## Readsorption of a leveller in a through-hole after a reverse pulse

A reverse pulse has stripped the leveller from the copper wall of a cylindrical through-hole. During the forward interval that follows, fresh leveller diffuses in from the mouths and covers the wall again. The covered region grows inward behind a front, and the wall beyond the front stays bare. For a hole of radius $a$ the front lies at the depth

$$z_f(t)=\sqrt{\frac{D\,c\,a\,t}{G}},$$

where $D$ is the diffusion coefficient of the leveller, $c$ its concentration at the mouth, $G$ its saturation coverage in moles per unit wall area, and $t$ the time since the end of the reverse pulse.

### Premises and conventions

The depth $z$ is measured along the axis from a mouth, and the coverage $\Gamma(z,t)$ is an amount per unit wall area. The premises are these.

1. The leveller is a quaternary ammonium polymer, treated as a single species. The electrolyte is at rest in the hole and carries enough supporting salt that migration of the polymer can be dropped. Diffusion is then its mode of transport.
2. At $t=0$ the wall is bare and the liquid in the hole holds no adsorbable leveller. The stripped molecules do not readsorb.
3. The concentration at each mouth is held at $c$ for $t>0$.
4. Adsorption is irreversible and stops at saturation. With a rate constant $k$ (a velocity) and a concentration $C$ at the wall,
$$\frac{\partial\Gamma}{\partial t}=k\,C\left(1-\frac{\Gamma}{G}\right).$$
5. The metal deposited during the interval is thin compared with $a$, so the radius is constant. Growth of the deposit neither buries nor removes adsorbed leveller.

Three dimensionless groups express the further conditions:

$$\beta=\frac{ka}{4D},\qquad \varepsilon=\frac{ca}{2G},\qquad N=\frac{kct}{G}.$$

The derivation takes $\beta\ll1$ (concentration uniform across the hole), $\varepsilon\ll1$ (dilute solution) and $N\gg1$ (fast adsorption). The meaning of each is derived where it enters.

### Balance over a cross section

Let $u(r,z,t)$ be the local concentration and

$$C(z,t)=\frac{2}{a^2}\int_0^a u\,r\,dr$$

its mean over a cross section. The diffusion equation is

$$\frac{\partial u}{\partial t}=D\frac{\partial^2u}{\partial z^2}+\frac{D}{r}\frac{\partial}{\partial r}\left(r\frac{\partial u}{\partial r}\right).$$

Multiply by $2r/a^2$ and integrate from $0$ to $a$. The radial term integrates to $(2D/a)\,\partial u/\partial r$ at $r=a$. What diffuses to the wall is adsorbed there, so $-D\,\partial u/\partial r=\partial\Gamma/\partial t$ at $r=a$. Therefore

$$\frac{\partial C}{\partial t}=D\frac{\partial^2C}{\partial z^2}-\frac{2}{a}\frac{\partial\Gamma}{\partial t}.$$

The factor $2/a$ is the ratio of wall area to liquid volume, $2\pi a\,dz/(\pi a^2dz)$.

The adsorption law contains the concentration at the wall, while the balance contains the mean. To compare them, let a flux $q$ enter the wall and let the radial part of the Laplacian be uniform over the section. The profile is then

$$u=u_w+\frac{q}{2aD}\,(a^2-r^2),$$

because its slope at $r=a$ is $-q/D$. The mean of $a^2-r^2$ over the section is $a^2/2$, so $C-u_w=qa/(4D)$. On a bare wall $q=ku_w$, which gives $(C-u_w)/u_w=ka/(4D)=\beta$. For $\beta\ll1$ the mean may therefore replace the wall value in the adsorption law.

### The front law

Consider first a sharp front. The wall is saturated for $z<z_f$ and bare for $z>z_f$, and $C=0$ at and beyond the front. The section on finite adsorption rate below derives this step profile from the adsorption law.

In the covered part $\partial\Gamma/\partial t=0$. If the change of the amount stored in the liquid is dropped, the balance reduces to $\partial^2C/\partial z^2=0$. With $C(0)=c$ and $C(z_f)=0$ the profile is linear:

$$C=c\left(1-\frac{z}{z_f}\right),\qquad 0\le z\le z_f.$$

The molar flow down the hole is the cross-sectional area times the flux, $\pi a^2Dc/z_f$. In a time $dt$ the front advances by $dz_f$ and saturates a wall area $2\pi a\,dz_f$. Equating supply and uptake,

$$\pi a^2\,\frac{Dc}{z_f}=2\pi a\,G\,\frac{dz_f}{dt}
\quad\Longrightarrow\quad
z_f\frac{dz_f}{dt}=\frac{Dca}{2G}.$$

The left side is $\tfrac12\,d(z_f^2)/dt$. Integration from $z_f(0)=0$ gives

$$z_f^2=\frac{Dcat}{G},$$

which is the stated law.

### What the dilute condition means

The step that needs $\varepsilon\ll1$ is the neglect of storage in the liquid. A saturated slice of unit length carries $2\pi aG$ on its wall, and its liquid, if filled at concentration $c$, holds $\pi a^2c$. The ratio of liquid to wall content is $ca/(2G)=\varepsilon$.

The sharp-front problem can also be solved with storage retained. Let the front then be at $s(t)$. For $0<z<s$ the balance is $\partial C/\partial t=D\,\partial^2C/\partial z^2$, with $C(0,t)=c$ and $C(s,t)=0$. Conservation at the front requires

$$-D\left.\frac{\partial C}{\partial z}\right|_{z=s}=\frac{2G}{a}\frac{ds}{dt}.$$

Try $s=2\lambda\sqrt{Dt}$ with constant $\lambda$, and

$$C=c\left[1-\frac{\operatorname{erf}\!\big(z/2\sqrt{Dt}\big)}{\operatorname{erf}\lambda}\right].$$

This function satisfies the diffusion equation and both boundary values. Its slope at the front is $-c\,e^{-\lambda^2}/(\sqrt{\pi Dt}\,\operatorname{erf}\lambda)$, and $ds/dt=\lambda\sqrt{D/t}$. The conservation condition becomes

$$\sqrt{\pi}\,\lambda\,e^{\lambda^2}\operatorname{erf}\lambda=\varepsilon .$$

The left side rises from zero with $\lambda$, so each $\varepsilon>0$ fixes one $\lambda>0$. Since $z_f^2=2\varepsilon Dt$ and $s^2=4\lambda^2Dt$,

$$\frac{s^2}{z_f^2}=\frac{2\lambda^2}{\varepsilon}.$$

Two consequences follow. First, write the left side of the condition for $\lambda$ as $2\lambda\int_0^\lambda e^{\lambda^2-y^2}dy$. The integrand is at least 1, so $\varepsilon\ge2\lambda^2$ and hence $s\le z_f$. Storage delays the front. Second, the expansion for small $\lambda$ is

$$\varepsilon=2\lambda^2\left(1+\tfrac23\lambda^2+\dots\right),$$

which inverts to $2\lambda^2=\varepsilon(1-\varepsilon/3+\dots)$. Thus

$$s=z_f\left(1-\frac{\varepsilon}{6}+\dots\right),$$

and $s/z_f\to1$ as $\varepsilon\to0$.

### What fast adsorption means

Now keep $k$ finite and drop storage again. Consider a hole deep enough that leveller has not reached its far part. The equations are

$$D\frac{\partial^2C}{\partial z^2}=\frac2a\frac{\partial\Gamma}{\partial t},\qquad
\frac{\partial\Gamma}{\partial t}=kC\left(1-\frac{\Gamma}{G}\right).$$

Introduce the accumulated exposure

$$\psi(z,t)=\int_0^tC(z,t')\,dt'.$$

Dividing the adsorption law by $1-\Gamma/G$ and integrating from the bare wall gives

$$\Gamma=G\left(1-e^{-k\psi/G}\right).$$

Integrating the diffusion balance over time gives $D\,\partial^2\psi/\partial z^2=2\Gamma/a$. With

$$\phi=\frac{k\psi}{G},\qquad \ell=\sqrt{\frac{aD}{2k}},\qquad \xi=\frac z\ell,$$

the two results combine into an ordinary differential equation at each fixed time:

$$\frac{d^2\phi}{d\xi^2}=1-e^{-\phi},\qquad \phi(0)=N .$$

The mouth value follows from $\psi(0,t)=ct$. Deep in the hole $\phi$ and its slope tend to zero. Multiply the equation by $d\phi/d\xi$ and integrate from the deep end:

$$\frac12\left(\frac{d\phi}{d\xi}\right)^2=\phi-1+e^{-\phi}.$$

Exposure decreases with depth, so the negative root applies. The depth $z_\theta$ at which the coverage is a chosen fraction $\theta$ of saturation has $\phi_\theta=-\ln(1-\theta)$. For $N>\phi_\theta$ it is

$$z_\theta=\ell\int_{\phi_\theta}^{N}\frac{d\phi}{\sqrt{2\,(\phi-1+e^{-\phi})}} .$$

In the same variables the front law reads $z_f=\ell\sqrt{2N}$, because $2N\ell^2=Dcat/G$. Both $z_\theta/\ell$ and $\sqrt{2N}$ grow without bound as $N\to\infty$: the integrand is at least $1/\sqrt{2\phi}$, since $e^{-\phi}\le1$. L'Hôpital's rule gives the limit of their ratio from the derivatives with respect to $N$:

$$\lim_{N\to\infty}\frac{z_\theta}{z_f}
=\lim_{N\to\infty}\frac{\sqrt{2N}}{\sqrt{2(N-1+e^{-N})}}=1 .$$

This holds for every fixed $\theta$ between 0 and 1. All coverage levels therefore gather at $z_f$ on the scale of $z_f$ itself, which is the step profile used above. The condition $N\gg1$ is equivalent to $z_f\gg\ell$.

The dimensionless time $N$ is varied in the plot of $z_\theta/z_f$, with the coverage fraction $\theta$ held at 1/10, 1/2 and 9/10 on the three curves. The light coverage runs ahead of the sharp front, while the other two lag behind it. All three draw together towards the front law as $N$ grows.

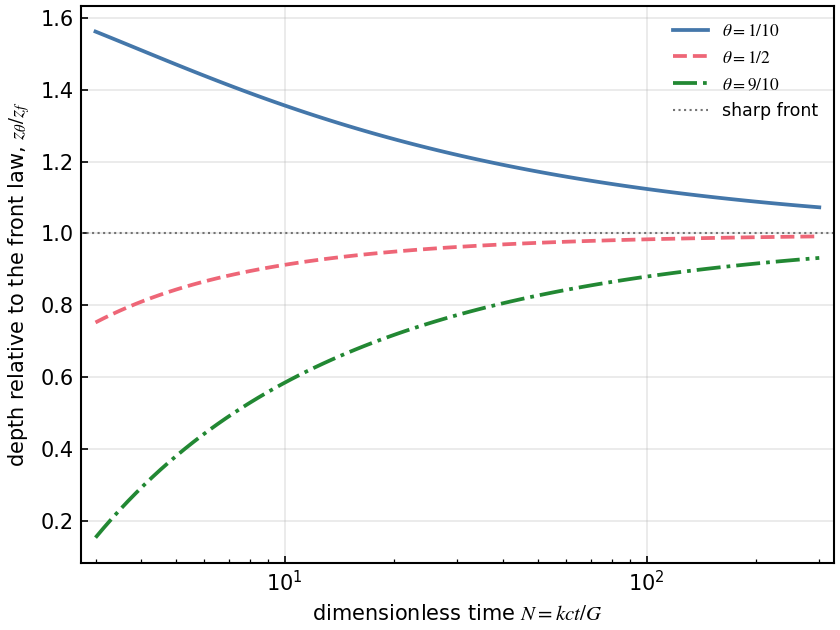

The conditions $\beta\ll1$ and $z_f\gg\ell$ are compatible in a slender hole. From the definitions, $\ell=a/\sqrt{8\beta}$, so both are met when $\beta$ is small and $z_f/a$ is large compared with $1/\sqrt{8\beta}$.

### Two mouths and the active belt

A through-hole of length $L$ has a mouth at each end and no bottom. In the sharp-front limit $C=0$ between the two fronts, so neither affects the other before they meet. Each follows the same law, and the bare belt between them has length

$$L-2z_f(t).$$

The fronts meet at the midplane when $z_f=L/2$, which gives

$$t_m=\frac{GL^2}{4Dca}.$$

To find the shape of the deposit, add the premise that the local growth rate depends on coverage alone. Let it be $v_b$ on bare wall and $v_s<v_b$ on covered wall. A point at distance $z$ from the nearer mouth remains bare until the front arrives at the time $Gz^2/(Dca)=t\,z^2/z_f(t)^2$. For $t<t_m$ the thickness deposited since the reverse pulse is therefore

$$h(z,t)=\begin{cases}
v_st+(v_b-v_s)\,t\,\dfrac{z^2}{z_f^2}, & z\le z_f,\\
v_bt, & z_f\le z\le L/2 .
\end{cases}$$

The deposit is thickest in the central belt and thins quadratically towards each mouth. The hole narrows first around its midplane. In a blind via, with one mouth and a closed end, the same front would leave the deepest wall bare instead.

### Numerical illustration

Take a through-hole of length 100 µm and radius 5 µm, with a forward interval of 100 s after the reverse pulse. The bath contains a model quaternary polymer leveller at 10⁻³ mol/m³. Its assumed parameters are

- diffusion coefficient $D$ = 10⁻¹⁰ m²/s,
- saturation coverage $G$ = 10⁻⁷ mol/m²,
- adsorption rate constant $k$ = 10⁻⁵ m/s.

The front law gives

$$z_f=\sqrt{\frac{Dcat}{G}},\quad\text{with the value}$$

22.4 µm from each mouth. The central belt that is still bare has a length of 55.3 µm. The fronts would meet after 500 s.

The conditions can be checked with the same inputs.

- **Dilute solution.** Here $\varepsilon$ = 0.0250. Solving the condition for $\lambda$ numerically puts the front with storage at 22.3 µm, a reduction of 0.413 percent.
- **Uniform cross section.** Here $\beta$ = 0.125, the relative difference between the mean and the wall concentration on bare wall.
- **Fast adsorption.** Here $N$ = 10 and $\ell$ = 5 µm. Treating each half as a deep hole, the integral for $\theta=1/2$ places the half-covered point at 20.4 µm. It lies behind the sharp front by 8.73 percent of $z_f$.

For the deposit, assume growth rates of 4 nm/s on bare wall and 1 nm/s on covered wall. In the sharp-front model the interval then deposits 400 nm in the central belt and 100 nm at the mouths. The larger thickness is below one tenth of the radius, in keeping with the premise of constant $a$. These values belong to the model leveller, and they show growth that favours the middle of the hole.